# Constants of motion and the molecular-dynamics ensemble in a periodic cell

**The statement under comment.** $N$ atoms move in a periodic cubic cell. Their energy $E$, total momentum $\mathbf P$ and the vector $\mathbf G=\mathbf P t-\sum_i m_i\mathbf r_i$ are conserved, while their angular momentum in general is not. For equal masses and $\mathbf P=0$ the density of states is
$$\Omega\propto \frac1V\int d\mathbf q\,(E-U)^{(3{N}-3)/2-1},$$
and from it follow
$$k_BT_\Phi=\frac{2\langle K\rangle}{3{N}-3},\qquad \frac1{k_BT_\Omega}=\frac{3{N}-5}{2}\left\langle\frac1K\right\rangle,\qquad p_{\rm ideal}=\frac{(N-1)k_BT_\Phi}{V}.$$
The subscripts mark two definitions of entropy, given in comments 6 and 7.

**Premises.** The cell has edge $L$ and volume $V=L^3$. The atoms obey Newton's equations in continuous time, with a smooth potential $U(\mathbf r_1,\dots,\mathbf r_N)$ that does not depend on time. $U$ is unchanged when any single atom is shifted by $L\mathbf n$, with $\mathbf n$ a vector of integers, and when all atoms are shifted by one common vector. The kinetic energy is $K=\frac12\sum_i \mathbf p_i^2/m_i$, and $H=K+U$. From comment 3 on, all masses equal $m$, $\mathbf P=0$ and $N\ge3$. Angle brackets denote the average over the surface of constant $E$, $\mathbf P$ and $\mathbf G$. They equal time averages if the trajectory samples that surface uniformly.

## Comment 1. "E, P and G are conserved"

*Energy.* Since $U$ has no explicit time dependence,
$$\frac{dE}{dt}=\sum_i\dot{\mathbf r}_i\cdot\left(m_i\ddot{\mathbf r}_i+\frac{\partial U}{\partial\mathbf r_i}\right)=0 .$$

*Momentum.* Shift all atoms by $\mathbf a$ and differentiate $U(\mathbf r_1+\mathbf a,\dots,\mathbf r_N+\mathbf a)=U(\mathbf r_1,\dots,\mathbf r_N)$ at $\mathbf a=0$. This gives $\sum_i\partial U/\partial\mathbf r_i=0$. The total force is therefore zero, and $\dot{\mathbf P}=0$.

*The vector G.* With $\dot{\mathbf P}=0$,
$$\dot{\mathbf G}=\mathbf P+t\,\dot{\mathbf P}-\sum_i m_i\dot{\mathbf r}_i=\mathbf P-\mathbf P=0 .$$
This step differentiates $\mathbf r_i$, so the coordinates must be continuous in time. They are the unwrapped coordinates, which are not folded back when an atom crosses a cell face. Folding atom $i$ back by $L$ along one axis changes that component of $\sum_i m_i\mathbf r_i$ by $m_iL$ in magnitude, and the folded sum jumps.

## Comment 2. "Angular momentum is not"

Conservation of angular momentum would need zero total torque in every configuration. One counterexample settles the matter. Take two atoms with relative position $(x,y,z)=\mathbf r_1-\mathbf r_2$ and
$$U=-A\left[\cos\frac{2\pi x}{L}+\cos\frac{2\pi y}{L}+\cos\frac{2\pi z}{L}\right],\qquad A>0,$$
which satisfies all the premises on $U$. The forces on the two atoms are opposite, so the torque about $z$ is
$$\tau_z=xF_y-yF_x=-\frac{2\pi A}{L}\left[x\sin\frac{2\pi y}{L}-y\sin\frac{2\pi x}{L}\right],$$
where $\mathbf F$ is the force on atom 1. At $x=L/4$, $y=L/8$ this equals
$$\tau_z=-\frac{\pi A(\sqrt2-1)}{4}\neq0 .$$
The cubic lattice of images singles out directions in space, and $U$ is not invariant under an arbitrary rotation. Hence no three further degrees of freedom are subtracted for rotation.

## Comment 3. "G is held fixed": what this does to positions

At $\mathbf P=0$ the vector $\mathbf G=-m\sum_i\mathbf r_i$ restricts positions and leaves the momenta alone. In folded coordinates the sum $\sum_i\mathbf r_i$ is known modulo $L$ in each component. The constraint is therefore written with the periodic delta function
$$\delta_L(\mathbf r)=\sum_{\mathbf n}\delta(\mathbf r-L\mathbf n),\qquad \int_V d\mathbf r\,\delta_L(\mathbf r-\mathbf c)=1 .$$

For any function $g(U)$, define
$$J(\mathbf c)=\int_{V^N}d\mathbf q\;\delta_L\Big(\sum_i\mathbf r_i-\mathbf c\Big)\,g(U).$$
Shift every atom by $\mathbf a/N$. The potential and the periodic integration domain are unchanged, while the sum grows by $\mathbf a$. So $J$ does not depend on $\mathbf c$. Integrating over $\mathbf c$ in the cell gives $VJ$ on one side, and removes the delta function on the other:
$$J=\frac1V\int_{V^N}d\mathbf q\,g(U).$$
The factor $1/V$ cancels in averages of functions of $U$ and in derivatives with respect to $E$. It does not cancel in derivatives with respect to $V$, and comment 8 needs it.

## Comment 4. The exponent in the density of states

Write $f=3{N}-3$ and let
$$Y(\varepsilon)=\int d^{3{N}}p\;\delta\Big(\sum_i\mathbf p_i\Big)\,\delta(\varepsilon-K).$$
Its Laplace transform turns the second delta function into a Gaussian:
$$\int_0^\infty d\varepsilon\,e^{-s\varepsilon}Y(\varepsilon)=\int d^{3{N}}p\;\delta\Big(\sum_i\mathbf p_i\Big)\,e^{-sK}.$$
This factorises into three equal Cartesian integrals. In each, eliminate the last momentum through $p_N=-\sum_{i<N}p_i$. The exponent becomes $-\frac12(s/m)\sum_{i,j<N}A_{ij}p_ip_j$ with $A_{ij}=\delta_{ij}+1$.

The matrix $A$ has eigenvalue $N$ on the vector with equal entries and eigenvalue 1 on the $N-2$ directions orthogonal to it, so $\det A=N$. Each Cartesian factor is $N^{-1/2}(2\pi m/s)^{(N-1)/2}$, and the product of three is $N^{-3/2}(2\pi m/s)^{f/2}$. Since
$$\int_0^\infty d\varepsilon\,\varepsilon^{f/2-1}e^{-s\varepsilon}=\Gamma(f/2)\,s^{-f/2},$$
uniqueness of the Laplace transform gives
$$Y(\varepsilon)=\frac{C}{\Gamma(f/2)}\,\varepsilon^{f/2-1},\qquad C=N^{-3/2}(2\pi m)^{f/2},\qquad \varepsilon>0 .$$

Setting $\varepsilon=E-U$ and applying comment 3,
$$\Omega(E,V)=\frac{C}{\Gamma(f/2)}\,\frac1V\int_{U<E}d\mathbf q\,(E-U)^{f/2-1}.$$
Factors that depend on neither $E$ nor $V$, such as $1/N!$, are left out because they drop from every derivative below. Three momentum components are removed by $\mathbf P$. The constraint on $\mathbf G$ removes three position components and does not lower $f$ a second time.

## Comment 5. "Averages follow from the same integral"

On the energy surface $K=E-U$, so a function of $K$ depends on positions alone. By comment 4 its weight is $(E-U)^{f/2-1}$:
$$\langle K^a\rangle=\frac{\int_{U<E} d\mathbf q\,(E-U)^{f/2-1+a}}{\int_{U<E} d\mathbf q\,(E-U)^{f/2-1}} .$$
The cases $a=1$ and $a=-1$ give the two temperatures.

## Comment 6. The temperature from the mean kinetic energy

The volume entropy counts all states up to $E$. Define $S_\Phi=k_B\ln\Phi$ with $\partial\Phi/\partial E=\Omega$. Integrating $\Omega$ over energy and using $(f/2)\Gamma(f/2)=\Gamma(f/2+1)$,
$$\Phi(E,V)=\frac{C}{\Gamma(f/2+1)}\,\frac1V\int_{U<E}d\mathbf q\,(E-U)^{f/2}.$$
From $1/T_\Phi=\partial S_\Phi/\partial E$,
$$k_BT_\Phi=\frac{\Phi}{\Omega}=\frac{\Gamma(f/2)}{\Gamma(f/2+1)}\langle K\rangle=\frac{2\langle K\rangle}{f}=\frac{2\langle K\rangle}{3{N}-3}.$$

## Comment 7. The temperature from the mean inverse kinetic energy

The surface entropy is $S_\Omega=k_B\ln\Omega$, up to a constant that fixes the unit of $\Omega$. For $N\ge3$ the exponent $f/2-1$ is positive. The integrand then vanishes at the moving boundary $U=E$, and differentiation produces no boundary term:
$$\frac1{k_BT_\Omega}=\frac{\partial\ln\Omega}{\partial E}=\left(\frac f2-1\right)\left\langle\frac1K\right\rangle=\frac{3{N}-5}{2}\left\langle\frac1K\right\rangle .$$
The number $3{N}-5$ is $f-2$. The subtraction of two comes from differentiating a power that was already lowered by one, and has no connection with a further conserved quantity.

## Comment 8. "The ideal-gas pressure has N − 1"

Define the pressure as $p=-\langle\partial H/\partial V\rangle$, taken at fixed scaled variables $\mathbf s_i=\mathbf r_i/L$ and $\boldsymbol\pi_i=L\mathbf p_i$. These are canonical variables, and $d\boldsymbol\pi_i\,d\mathbf s_i=d\mathbf p_i\,d\mathbf r_i$.

*The constraints.* In three dimensions,
$$\delta\Big(\sum_i\boldsymbol\pi_i\Big)=L^{-3}\,\delta\Big(\sum_i\mathbf p_i\Big),\qquad \delta_1\Big(\sum_i\mathbf s_i-\frac{\mathbf c}{L}\Big)=L^{3}\,\delta_L\Big(\sum_i\mathbf r_i-\mathbf c\Big).$$
The factors cancel in the product. Thus $\Phi$ is the same integral in both sets of variables, provided both constraints are imposed.

*The derivative.* In scaled variables the domain and the constraints do not depend on $V$, because $J$ is independent of $\mathbf c$ and $\mathbf c/L$ may be held fixed. The volume enters through the step function $\theta(E-H)$ alone, so
$$\frac{\partial\Phi}{\partial V}=-\Omega\left\langle\frac{\partial H}{\partial V}\right\rangle=\Omega\,p,\qquad\text{hence}\qquad T_\Phi\frac{\partial S_\Phi}{\partial V}=\frac{\Phi}{\Omega}\,\frac1\Phi\,\frac{\partial\Phi}{\partial V}=p .$$

*The result.* At fixed $\boldsymbol\pi_i$ the kinetic energy varies as $L^{-2}=V^{-2/3}$, so $-\partial K/\partial V=\frac{2}{3}\frac{K}{V}$. With comment 6,
$$p=\frac{2}{3}\frac{\langle K\rangle}{V}-\left\langle\frac{\partial U}{\partial V}\right\rangle_{\mathbf s}=\frac{(N-1)k_BT_\Phi}{V}-\left\langle\frac{\partial U}{\partial V}\right\rangle_{\mathbf s}.$$
For $U=0$ the first term remains, which is the stated ideal-gas pressure.

*Cross-check by counting.* For $U=0$ the position integral in $\Phi$ is $V^N/V=V^{N-1}$, so $\Phi\propto V^{N-1}E^{f/2}$ and
$$p=\frac{\partial\Phi/\partial V}{\partial\Phi/\partial E}=\frac{2(N-1)E}{fV}=\frac{2}{3}\frac{E}{V}.$$
Omitting the factor $1/V$ of comment 3 would put $N$ in place of $N-1$ and contradict $p=\frac{2}{3}\frac{\langle K\rangle}{V}$.

*Which temperature belongs here.* For $U=0$, $\Omega\propto V^{N-1}E^{f/2-1}$, and the surface entropy gives
$$T_\Omega\frac{\partial S_\Omega}{\partial V}=\frac{(N-1)k_BT_\Omega}{V}=\frac{3{N}-3}{3{N}-5}\,\frac{2}{3}\frac{E}{V}.$$
This differs from the mechanical pressure. The formula with $N-1$ gives $p$ when its temperature is $T_\Phi$.

## Comment 9. Numbers for the 8-atom cubic cell of silicon

*Model.* The nuclei are classical, and $U$ is measured from its minimum. It is assumed to be a positive quadratic form in the $f$ relative displacements throughout the region $U\le E$ of one well. Equivalent wells contribute a common factor, which cancels. The given energy is $E=$ 0.55 eV for the whole cell, and the assumed cell edge is 5.4 Å. With $N=$ 8, $f=$ 21.

*Averages.* A linear change of coordinates turns $U$ into a sum of $f$ squares. The configuration volume with $U<u$ then grows as $u^{f/2}$, and its density as $u^{f/2-1}$. With $y=U/E$ the weight of comment 5 becomes $(1-y)^{f/2-1}y^{f/2-1}$. It is symmetric about $y=1/2$, so $\langle K\rangle=E/2$. The beta integral $\int_0^1(1-y)^{a-1}y^{b-1}dy=\Gamma(a)\Gamma(b)/\Gamma(a+b)$ gives
$$\left\langle\frac1K\right\rangle=\frac1E\,\frac{f-1}{f/2-1}.$$
Inserting both averages in comments 6 and 7,
$$k_BT_\Phi=\frac Ef,\qquad k_BT_\Omega=\frac E{f-1}.$$
The force constants have dropped out. These are ensemble averages: in a strictly harmonic crystal each normal mode keeps its own energy, and a single trajectory does not sample the energy surface uniformly.

| Quantity for the model cell | Value |
|---|---|
| $\langle K\rangle$ | 0.275 eV |
| $T_\Phi=2\langle K\rangle/[(3{N}-3)k_B]$ | 304 K |
| $T_\Omega$, from $\langle1/K\rangle$ | 319 K |
| $2\langle K\rangle/(3Nk_B)$, momentum constraint ignored | 266 K |
| $2\langle K\rangle/[(3{N}-6)k_B]$, rotation wrongly subtracted | 355 K |
| $(N-1)k_BT_\Phi/V$, kinetic part of the pressure | 0.187 GPa |

The two entropy definitions differ by 15.2 K at the same energy, a ratio $T_\Omega/T_\Phi=f/(f-1)$. Ignoring the momentum constraint lowers the temperature estimate below $T_\Phi$, and subtracting rotation raises it above. The last row is also the full pressure of eight noninteracting atoms with the same $T_\Phi$ and $V$. Writing $N$ for $N-1$ there would give 0.213 GPa.

The differences between the temperatures fade as the cell grows: $T_\Omega$ and the estimate with rotation subtracted approach $T_\Phi$ from above, and the estimate without the momentum constraint approaches it from below. Plotted are the three temperatures divided by $T_\Phi$ against $N$, for the harmonic model with the total energy held at $E=$ 0.55 eV.

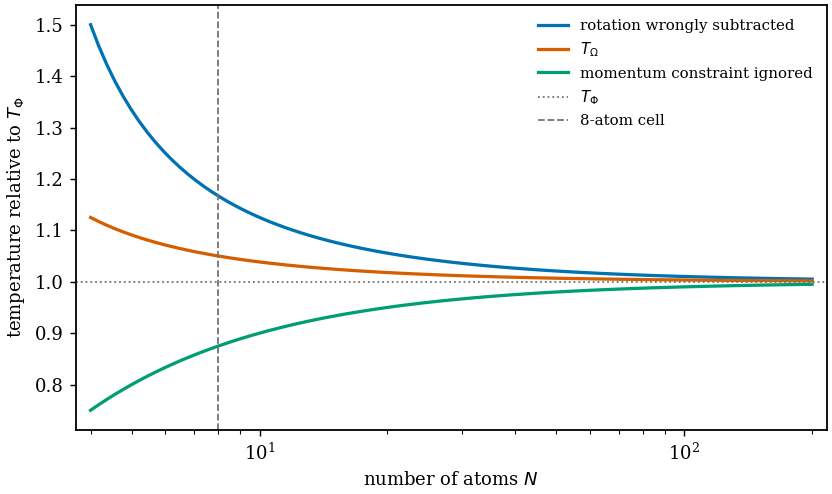

